# Divergence of GL2 at a closing gap and correlation energy linear in $Z$

**Problem.** (a) Derive the second-order Görling–Levy (GL2) correlation energy and isolate its pair term. (b) Show that GL2 is unbounded in stretched H₂ although the correlation energy stays finite. (c) Find what replaces the pair term in a two-level system whose gap closes. (d) Derive the leading correlation energy of a four-electron ion at large nuclear charge $Z$. (e) Compare it with the pair terms. (f) Evaluate both for C²⁺.

## Premises and conventions

Energies are in hartree and lengths in bohr. The Hamiltonian is nonrelativistic, the nuclei are fixed point charges, and orbitals are real. The kinetic energy operator is $\hat T$, and $\hat V_{ee}=\sum_{i<j}1/r_{ij}$. The Coulomb integral of two distributions is

$$(\rho|\rho')=\iint\frac{\rho(\mathbf r)\,\rho'(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Two premises define GL2 for a density $n$.

1. The density belongs to a nondegenerate closed-shell ground-state determinant $\Phi$ of the Kohn–Sham (KS) Hamiltonian $\hat H_s=\sum_i\hat h(i)$, where $\hat h=-\tfrac12\nabla^2+v_s$ and $v_s$ is local.
2. For small $\lambda\ge0$ there is a local potential $v_\lambda$ for which the ground state $\Psi_\lambda$ of $\hat H_\lambda=\hat T+\lambda\hat V_{ee}+\sum_iv_\lambda(\mathbf r_i)$ has the same density. This potential and the ground-state energy can be expanded through second order in $\lambda$.

## (a) GL2 and its pair term

**Step 1. Bounds on the correlation energy.** Let $\Psi$ minimise $\langle\hat T+\hat V_{ee}\rangle$ among normalised antisymmetric wave functions of density $n$. The correlation energy is

$$E_c[n]=\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle-\langle\Phi|\hat T+\hat V_{ee}|\Phi\rangle.\tag{1}$$

Since $\Phi$ competes in this minimisation, $E_c\le0$. All competitors have the same potential energy in $v_s$, and $\Phi$ is the ground state of $\hat H_s$, so $\Phi$ has the least kinetic energy among them. Dropping the nonnegative quantities $\langle\hat T\rangle_\Psi-\langle\hat T\rangle_\Phi$ and $\langle\hat V_{ee}\rangle_\Psi$ from (1) gives a lower bound:

$$-\langle\Phi|\hat V_{ee}|\Phi\rangle\le E_c\le0.\tag{2}$$

No orbital energy difference enters these bounds.

**Step 2. Expansion in the coupling constant.** Write $v_\lambda=v_s-\lambda v_{Hx}+\lambda^2v_2+\dots$, where $v_{Hx}$ is the Hartree-exchange potential. Then

$$\hat H_\lambda=\hat H_s+\lambda\hat W+\lambda^2\sum_iv_2(\mathbf r_i)+\dots,\qquad \hat W=\hat V_{ee}-\sum_iv_{Hx}(\mathbf r_i).$$

The correlation energy at coupling $\lambda$ is (1) with $\lambda\hat V_{ee}$ in place of $\hat V_{ee}$. Because $\Psi_\lambda$ and $\Phi$ have equal densities, the potential $v_\lambda$ may be added to both terms:

$$E_c^\lambda=\langle\Psi_\lambda|\hat H_\lambda|\Psi_\lambda\rangle-\langle\Phi|\hat H_\lambda|\Phi\rangle.$$

Apply nondegenerate Rayleigh–Schrödinger theory to the first term. The zeroth-order energy and the expectation values of $\hat W$ and $v_2$ in $\Phi$ cancel against the second term. What remains is $E_c^\lambda=\lambda^2E_c^{\rm GL2}+\dots$, with

$$E_c^{\rm GL2}=-\sum_{k\ne0}\frac{|\langle\Phi_k|\hat W|\Phi\rangle|^2}{\omega_k}.\tag{3}$$

The $\Phi_k$ are the excited states of $\hat H_s$, continuum included, and the $\omega_k>0$ are their excitation energies.

**Step 3. The pair term.** Move both electrons from an occupied orbital $\varphi$ to an empty orbital $\chi$ that lies higher by $\Delta\varepsilon$. The excitation energy is $2\Delta\varepsilon$. The two determinants differ in two spin orbitals, so by the Slater–Condon rules the one-body part of $\hat W$ does not connect them. The electrons have opposite spins, so the two-body part gives the single integral $K=(\varphi\chi|\varphi\chi)$. The contribution to (3) is

$$E_{\rm pair}=-\frac{K^2}{2\Delta\varepsilon}.\tag{4}$$

No term of (3) is positive, so nothing cancels this one and $E_c^{\rm GL2}\le E_{\rm pair}$. If $\Delta\varepsilon\to0$ while $K$ tends to a nonzero limit, GL2 tends to $-\infty$.

**Step 4. A bound with a trial orbital.** For a normalised state $X=\sum_{k\ne0}c_k\Phi_k$, the Cauchy–Schwarz inequality gives

$$|\langle X|\hat W|\Phi\rangle|^2\le\Big(\sum_{k\ne0}|c_k|^2\omega_k\Big)\,|E_c^{\rm GL2}|.$$

Let $X$ be the determinant with $\varphi$ replaced, for both spins, by any normalised orbital $\tilde\chi$ orthogonal to the occupied ones. The sum in parentheses is the mean excitation energy of $X$, which is $2\tilde\Delta$ with $\tilde\Delta=\langle\tilde\chi|\hat h-\varepsilon|\tilde\chi\rangle$ and $\varepsilon$ the eigenvalue of $\varphi$. The matrix element is $\tilde K=(\varphi\tilde\chi|\varphi\tilde\chi)$, as in Step 3. Hence

$$E_c^{\rm GL2}\le-\frac{\tilde K^2}{2\tilde\Delta}.\tag{5}$$

## (b) Stretched H₂

**Step 5. The model density.** Put proton A at $z=R/2$ and proton B at $z=-R/2$, with $R>2$. As a model of the stretched molecule, assume the density of two separate hydrogen atoms,

$$n=n_A+n_B,\qquad n_A=\frac{e^{-2r_A}}{\pi},\qquad n_B=\frac{e^{-2r_B}}{\pi},$$

and assume premise 2 for it. The occupied orbital is $\varphi=\sqrt{n/2}$. Being positive, it is the nondegenerate ground state of the potential $v_s=\varepsilon+\nabla^2\varphi/(2\varphi)$, so premise 1 holds.

By Gauss's law, one atomic density produces the potential $U(r)=1/r-(1+1/r)e^{-2r}$, which is less than $1/r$. Averaging $U$ over the same atom and over the other atom gives

$$(n_A|n_A)=1-\tfrac38=\tfrac58,\qquad 0<(n_A|n_B)<U(R)<\frac1R.$$

**Step 6. The gap closes exponentially.** From $\hat h\varphi=\varepsilon\varphi$ it follows that $(\hat h-\varepsilon)(f\varphi)=-\nabla\cdot(\varphi^2\nabla f)/(2\varphi)$. Multiplying by $f\varphi$ and integrating by parts yields, for a bounded, continuous and piecewise smooth $f$,

$$\langle f\varphi|\hat h-\varepsilon|f\varphi\rangle=\tfrac12\int\varphi^2\,|\nabla f|^2\,d^3r.\tag{6}$$

Choose $f=z$ for $|z|\le1$ and $f=\operatorname{sgn}z$ elsewhere. The orbital $\tilde\chi=f\varphi/\mathcal N$, with $\mathcal N^2=\int f^2\varphi^2d^3r$, is odd in $z$ and therefore orthogonal to $\varphi$. Let $p$ be the integral of $\varphi^2$ over the slab $|z|\le1$. Then the right side of (6) is $p/2$, and $1-p\le\mathcal N^2\le1$.

The integral of one atomic density over a plane at distance $s$ from its nucleus is $\int_s^\infty2r\,e^{-2r}dr=(s+\tfrac12)e^{-2s}$. The two atoms contribute equally to $p$, so

$$p=\int_{R/2-1}^{R/2+1}\left(s+\tfrac12\right)e^{-2s}ds=\frac R4e^{2-R}-\Big(\frac R4+1\Big)e^{-2-R}<\frac R4e^{2-R}.\tag{7}$$

By the variational principle among odd functions, the KS gap obeys

$$\Delta\varepsilon\le\tilde\Delta=\frac{p}{2\mathcal N^2}\le\frac{p}{2(1-p)}.\tag{8}$$

**Step 7. The numerator stays finite.** The product of the two orbitals is

$$\varphi\tilde\chi=\frac{n_A-n_B}{2\mathcal N}+\frac{(f-1)\,n_A+(f+1)\,n_B}{2\mathcal N}.$$

In the second fraction each atomic density is confined to distances greater than $R/2-1$ from its own nucleus, so the Coulomb integrals that contain this fraction vanish as $R\to\infty$. Since $\mathcal N\to1$ and $(n_A|n_B)\to0$, the first fraction gives $\tilde K\to\tfrac14(\tfrac58+\tfrac58)=\tfrac5{16}$.

**Step 8. Comparison.** Inserting (7) and (8) into (5) gives

$$E_c^{\rm GL2}\le-4\tilde K^2(1-p)\,\frac{e^{R-2}}{R},\qquad 4\tilde K^2(1-p)\to\frac{25}{64}.\tag{9}$$

For the same density, $\langle\Phi|\hat V_{ee}|\Phi\rangle=\tfrac14(n|n)=\tfrac5{16}+\tfrac12(n_A|n_B)$, and (2) becomes

$$-\frac5{16}-\frac1{2R}\le E_c\le0.\tag{10}$$

In this model the magnitude of GL2 grows at least as fast as $e^R/R$, while $E_c$ stays finite.

## (c) Two levels with a closing gap

**Step 9. Diagonalisation.** Take a reference state and one excited state with unperturbed separation $\Omega>0$. Let a perturbation of strength $\lambda\ge0$ couple them by $\lambda M$, with $M$ real and nonzero, and change their separation by $\lambda\delta$. With energies measured from the expectation value in the reference state, the Hamiltonian is

$$\begin{pmatrix}0&\lambda M\\ \lambda M&\Gamma\end{pmatrix},\qquad\Gamma=\Omega+\lambda\delta.$$

The characteristic equation is $\mathcal E(\mathcal E-\Gamma)=\lambda^2M^2$, and its lower root is the correlation energy of the model:

$$\mathcal E(\lambda)=\frac\Gamma2-\sqrt{\frac{\Gamma^2}4+\lambda^2M^2}.\tag{11}$$

For $\Gamma\ge0$ the square root is at most $\Gamma/2+\lambda|M|$, so $-\lambda|M|\le\mathcal E\le0$ however small the gap is.

**Step 10. The series and its radius.** At fixed $\Omega$, expansion of (11) gives

$$\mathcal E=-\lambda^2\frac{M^2}{\Omega}+\lambda^3\frac{M^2\delta}{\Omega^2}+\dots\tag{12}$$

With $M=K$ and $\Omega=2\Delta\varepsilon$, the second-order coefficient is the pair term (4). The square root in (11) has branch points where $\Gamma=\pm2i\lambda M$, that is, at $\lambda=-\Omega/(\delta\mp2iM)$. Their distance from the origin is the radius of convergence,

$$\lambda_c=\frac{\Omega}{\sqrt{\delta^2+4M^2}}.\tag{13}$$

This radius shrinks to zero with the gap. At $\Omega=0$, (11) becomes

$$\mathcal E=\lambda\left(\frac\delta2-\sqrt{\frac{\delta^2}4+M^2}\right).\tag{14}$$

At degeneracy the correlation energy is therefore of first order in the coupling. The ratio $\mathcal E/\lambda^2$ has no finite limit as $\lambda\to0$, which accounts for the divergence of the second-order coefficient.

## (d) Four-electron ions

**Step 11. Scaling and degeneracy.** Consider the lowest ${}^1S$ state of even parity, with energy $E(Z)$. In the coordinates $\mathbf x=Z\mathbf r$ the Hamiltonian is

$$\hat H=Z^2\Big(\hat H_0+\frac1Z\hat V\Big),\qquad\hat H_0=\sum_i\Big(-\tfrac12\nabla_i^2-\frac1{x_i}\Big),\qquad\hat V=\sum_{i<j}\frac1{x_{ij}}.$$

The hydrogenic orbital energies are $-\tfrac12$ for $1s$ and $-\tfrac18$ for both $2s$ and $2p$. The lowest four-electron level of $\hat H_0$ thus has energy $-\tfrac54$ and contains the configurations $1s^22s^2$, $1s^22s2p$ and $1s^22p^2$.

The interaction conserves orbital angular momentum, spin and parity. The configuration $2s2p$ has odd parity, and $2p^2$ gives the terms ${}^3P$, ${}^1D$ and ${}^1S$. Two states of the required symmetry remain:

$$\Theta_1=|1s^22s^2|,\qquad\Theta_2=\frac1{\sqrt3}\sum_{m=1}^3|1s^22p_m^2|.$$

The bars denote determinants, and the $2p_m$ point along the three Cartesian axes. By first-order degenerate perturbation theory,

$$E(Z)=-\tfrac54Z^2+E_1Z+O(Z^0),$$

where $E_1$ is the lower eigenvalue of the $2\times2$ matrix $V_{ij}=\langle\Theta_i|\hat V|\Theta_j\rangle$.

**Step 12. The reference determinant.** Let $\Phi$ be the $1s^22s^2$ determinant of a local potential

$$v_s(r)=-\frac Zr+Z\,w(Zr),\tag{15}$$

where the screening function $w$ is spherical, bounded and independent of $Z$. For the ion, define the correlation energy relative to this determinant:

$$E_c^{\rm det}=E(Z)-\langle\Phi|\hat H|\Phi\rangle.\tag{16}$$

In scaled coordinates $w$ is a perturbation of strength $1/Z$. Being spherical, it does not mix $2s$ with $2p$, so $\Phi=\Theta_1+O(1/Z)$. The expectation value of $\hat H_0$ is stationary at its eigenfunction $\Theta_1$ and changes by $O(1/Z^2)$, while that of $\hat V$ changes by $O(1/Z)$. Therefore, for any such $w$,

$$\langle\Phi|\hat H|\Phi\rangle=-\tfrac54Z^2+V_{11}Z+O(Z^0),\qquad E_c^{\rm det}=(E_1-V_{11})Z+O(Z^0).$$

If the level held a single state of this symmetry, $E_1$ would equal $V_{11}$ and the linear term would vanish.

**Step 13. Angular integrals.** Use the multipole expansion $1/x_{12}=\sum_k(x_<^k/x_>^{k+1})P_k(\mu)$, where $\mu$ is the cosine of the angle between the two electrons. Write each orbital as $u(x)/x$ times a normalised real spherical harmonic, and define

$$I^k[\rho,\rho']=\int_0^\infty\!\!\int_0^\infty\rho(x)\,\rho'(y)\,\frac{x_<^k}{x_>^{k+1}}\,dx\,dy,$$

with $x_<$ and $x_>$ the smaller and larger radius. The Slater integrals are $F^k(i,j)=I^k[u_i^2,u_j^2]$ and $G^k(i,j)=I^k[u_iu_j,u_iu_j]$.

A direct integral with an $s$ orbital equals $F^0$, because the $s$ density is spherical. The product of an $s$ orbital and an orbital of angular momentum $l$ is a pure multipole of order $l$, so the addition theorem gives the exchange integral $G^l/(2l+1)$. Each outer electron has two direct interactions and one exchange interaction with the $1s^2$ core.

The outer pair has the angular factor $1/4\pi$ in $\Theta_1$ and $\sqrt3\,\mu/4\pi$ in $\Theta_2$. The nonzero angular averages involving $\Theta_2$ are

$$\tfrac12\int_{-1}^1\sqrt3\,\mu P_1\,d\mu=\frac1{\sqrt3},\qquad\tfrac12\int_{-1}^13\mu^2P_0\,d\mu=1,\qquad\tfrac12\int_{-1}^13\mu^2P_2\,d\mu=\frac25.$$

The core does not enter $V_{12}$, since the determinants differ in both outer spin orbitals. Collecting the terms gives

$$\begin{aligned}V_{11}&=F^0(1s,1s)+4F^0(1s,2s)-2G^0(1s,2s)+F^0(2s,2s),\\V_{22}&=F^0(1s,1s)+4F^0(1s,2p)-\tfrac23G^1(1s,2p)+F^0(2p,2p)+\tfrac25F^2(2p,2p),\\V_{12}&=G^1(2s,2p)/\sqrt3.\end{aligned}\tag{17}$$

**Step 14. Radial integrals.** The normalised hydrogenic functions are

$$u_{1s}=2x\,e^{-x},\qquad u_{2s}=\frac{x(2-x)\,e^{-x/2}}{2\sqrt2},\qquad u_{2p}=\frac{x^2e^{-x/2}}{2\sqrt6}.$$

Splitting the double integral at $x=y$ gives

$$I^k[\rho,\rho']=\int_0^\infty x^k\big(\rho\,Y^k_{\rho'}+\rho'\,Y^k_\rho\big)\,dx,\qquad Y^k_\rho(x)=\int_x^\infty\frac{\rho(y)}{y^{k+1}}\,dy.$$

Integration by parts gives the inner integrals.

| $\rho$ | $k$ | $Y^k_\rho(x)$ |
|---|---|---|
| $u_{1s}^2$ | 0 | $(2x+1)e^{-2x}$ |
| $u_{2s}^2$ | 0 | $(x^3-x^2+2x+2)e^{-x}/8$ |
| $u_{2p}^2$ | 0 | $(x^3+3x^2+6x+6)e^{-x}/24$ |
| $u_{2p}^2$ | 2 | $(x+1)e^{-x}/24$ |
| $u_{1s}u_{2s}$ | 0 | $\sqrt2\,(4+6x-9x^2)e^{-3x/2}/27$ |
| $u_{1s}u_{2p}$ | 1 | $2(3x+2)e^{-3x/2}/(9\sqrt6)$ |
| $u_{2s}u_{2p}$ | 1 | $-x^2e^{-x}/(8\sqrt3)$ |

The outer integrals follow from $\int_0^\infty x^me^{-ax}dx=m!/a^{m+1}$. For the coupling integral,

$$G^1(2s,2p)=\frac1{96}\int_0^\infty(x^7-2x^6)e^{-2x}dx=\frac1{96}\Big(\frac{7!}{2^8}-\frac{2\cdot6!}{2^7}\Big)=\frac{45}{512}.$$

The same rule gives the full set.

| Integral | Value | Integral | Value |
|---|---|---|---|
| $F^0(1s,1s)$ | $5/8$ | $F^0(2s,2s)$ | $77/512$ |
| $F^0(1s,2s)$ | $17/81$ | $F^0(2s,2p)$ | $83/512$ |
| $F^0(1s,2p)$ | $59/243$ | $F^0(2p,2p)$ | $93/512$ |
| $G^0(1s,2s)$ | $16/729$ | $F^2(2p,2p)$ | $45/512$ |
| $G^1(1s,2p)$ | $112/3^7$ | $G^1(2s,2p)$ | $45/512$ |

**Step 15. The linear term.** Substitution in (17) gives $V_{11}=1.571001$ and $V_{22}=1.778849$, and

$$d\equiv V_{22}-V_{11}=0.207848,\qquad b\equiv V_{12}=\frac{15\sqrt3}{512}=0.050744.\tag{18}$$

After $V_{11}$ is subtracted from the diagonal, the matrix is that of Step 9 with $\Omega=0$, $\delta=d$ and $M=b$. Its lower eigenvalue makes $E_1=1.559274$. Equation (14) with $\lambda=1/Z$, multiplied by the energy scale $Z^2$, gives

$$\boxed{E_c^{\rm det}=e_cZ+O(Z^0),\qquad e_c=\frac d2-\sqrt{\frac{d^2}4+b^2}=-0.0117}\tag{19}$$

in hartree.

The corresponding eigenvector is $\cos\theta\,\Theta_1-\sin\theta\,\Theta_2$, with $\tan2\theta=2b/d$ and $0<\theta<\pi/4$. The weight of $2p^2$ is $\sin^2\theta=0.0507$, and it persists as $Z\to\infty$. No one-body operator connects $\Theta_1$ with $\Theta_2$, so the scaled radial density of the ion exceeds that of $\Phi$ by $2\sin^2\theta\,(u_{2p}^2-u_{2s}^2)$ in this limit. This difference is not identically zero. The coefficient $e_c$ thus belongs to definition (16), whose reference differs from the equal-density determinant of (1).

## (e) The pair terms of the ion

**Step 16. Gap and pair terms.** First-order perturbation theory in $w/Z$ splits the $2s$ and $2p$ levels of (15) by

$$\Delta\varepsilon=\gamma Z+O(Z^0),\qquad\gamma=\int_0^\infty w\,(u_{2p}^2-u_{2s}^2)\,dx.$$

Take $\gamma>0$. At large $Z$ the determinant $\Phi$ is then the nondegenerate KS ground state of its own density, and (3) can be evaluated with its orbitals. Each of the three excitations $2s^2\to2p_m^2$ has $K=ZG^1(2s,2p)/3+O(Z^0)$, whose leading part is $Zb/\sqrt3$. Their sum is

$$E_{2p^2}=-\frac{3K^2}{2\Delta\varepsilon}=-\frac{b^2}{2\gamma}\,Z+O(Z^0).\tag{20}$$

The gap measured on the scale $Z^2$ of the orbital energies closes as $1/Z$, and GL2, which lies at or below (20), is unbounded as $Z\to\infty$. For the unscreened potential, $w=0$, the gap vanishes and the pair terms are infinite at every $Z$.

**Step 17. Relation to the diagonalisation.** Join the KS and physical Hamiltonians by the straight path $\hat H_s+\lambda(\hat H-\hat H_s)$. In scaled coordinates the perturbation of $\hat H_0$ is $[(1-\lambda)\sum_iw(x_i)+\lambda\hat V]/Z$. In the basis $\Theta_1,\Theta_2$ the operator $\sum_iw(x_i)$ is diagonal, and its two elements differ by $2\gamma$. At order $Z$ this is the model of Step 9 with

$$\Omega=2\gamma Z,\qquad\delta=(d-2\gamma)Z,\qquad M=bZ.$$

Its second-order coefficient in (12) is the leading term of (20). Its full value (11) at $\lambda=1$ is $e_cZ$, from which $\gamma$ has cancelled. The characteristic equation gives $b^2=|e_c|(d+|e_c|)$, and with (13) it follows that

$$\lim_{Z\to\infty}\frac{E_{2p^2}}{E_c^{\rm det}}=\frac{d+|e_c|}{2\gamma},\qquad\lambda_c=\frac{2\gamma}{\sqrt{(d-2\gamma)^2+4b^2}}.\tag{21}$$

The pair terms reproduce the slope (19) if and only if $\gamma=(d+|e_c|)/2=0.1098$. Their slope depends on the screening potential, whereas $e_c$ does not.

## (f) Numerical illustration: C²⁺

The ion has four electrons and $Z=6$. The values below are the terms of order $Z^2$ and $Z$ derived above, evaluated at this charge without the $O(Z^0)$ remainders.

The two configurations are separated by $Zd=1.25$ hartree and coupled by $Zb=0.304$ hartree. The determinant has the energy $-\tfrac54Z^2+V_{11}Z=-35.5740$ hartree, and the mixed state has $-\tfrac54Z^2+E_1Z=-35.6444$ hartree. Their difference is the linear term of the correlation energy,

$$e_cZ=-0.0704\ \text{hartree}=−1.91\ \text{eV}.$$

For the pair terms, assume a model screening function equal to $\eta$ times the Hartree potential of the scaled hydrogenic $1s^22s^2$ density. Its expectation value in orbital $j$ is $2\eta\,[F^0(1s,j)+F^0(2s,j)]$, so the integrals of Step 14 give

$$\gamma=2\eta\Big(\frac8{243}+\frac3{256}\Big).\tag{22}$$

The assumed value $\eta=0.75$ gives $v_s$ the tail $-(Z-3)/r$ of a nucleus screened by three electrons. The further assumed values 0.25 and 0.05 close the gap at fixed $Z$. Equations (20) to (22) give the following results for this model.

| $\eta$ | $\Delta\varepsilon$ (hartree) | $E_{2p^2}$ (hartree) | $E_{2p^2}/(e_cZ)$ | $\lambda_c$ |
|---|---|---|---|---|
| 0.75 | 0.402 | −0.115 | 1.64 | 1.07 |
| 0.25 | 0.134 | −0.346 | 4.92 | 0.232 |
| 0.05 | 0.0268 | −1.73 | 24.6 | 0.0400 |

In the first row $\lambda_c>1$, so the two-state series converges at the physical coupling, although its second-order term is 1.64 times its sum. In the other two rows $\lambda_c<1$, and the series diverges at $\lambda=1$. As $\eta\to0$ the pair terms grow in magnitude as $1/\eta$, while the $2\times2$ diagonalisation gives the same linear term, -0.0704 hartree, for every $\eta$.

The plot below shows the magnitudes of the two-state energy (11) and of its second-order term $\lambda^2E_{2p^2}$ along the path of Step 17, for $Z=6$ with $\eta=0.75$ and $\eta=0.05$, together with the zero-gap result $\lambda|e_c|Z$. For the smaller gap the two-state energy bends away from the $\lambda^2$ law around $\lambda_c=0.0400$ and approaches the zero-gap line, which is linear in $\lambda$. At $\lambda=1$ all three two-state curves meet at 0.0704 hartree, whereas the second-order terms reach 0.115 and 1.73 hartree.

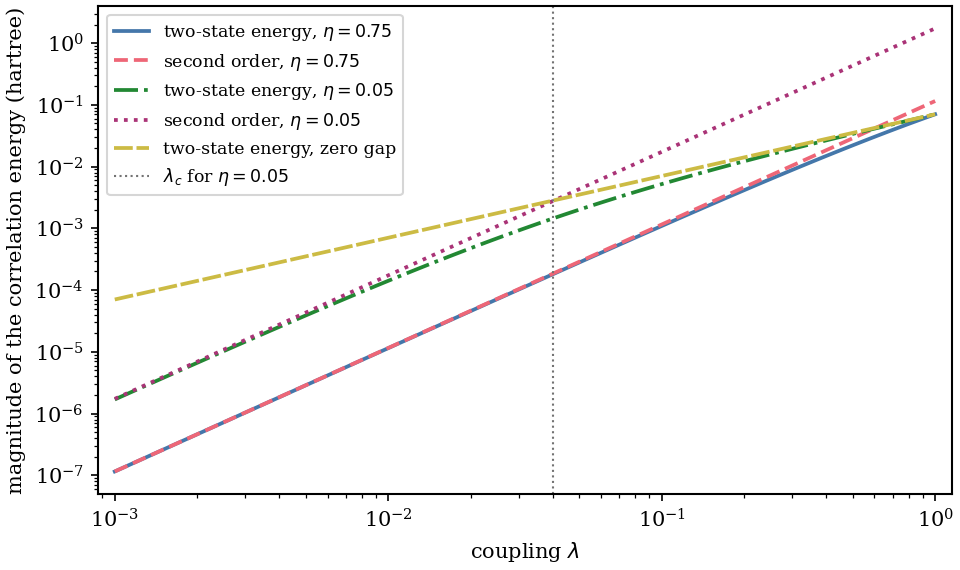

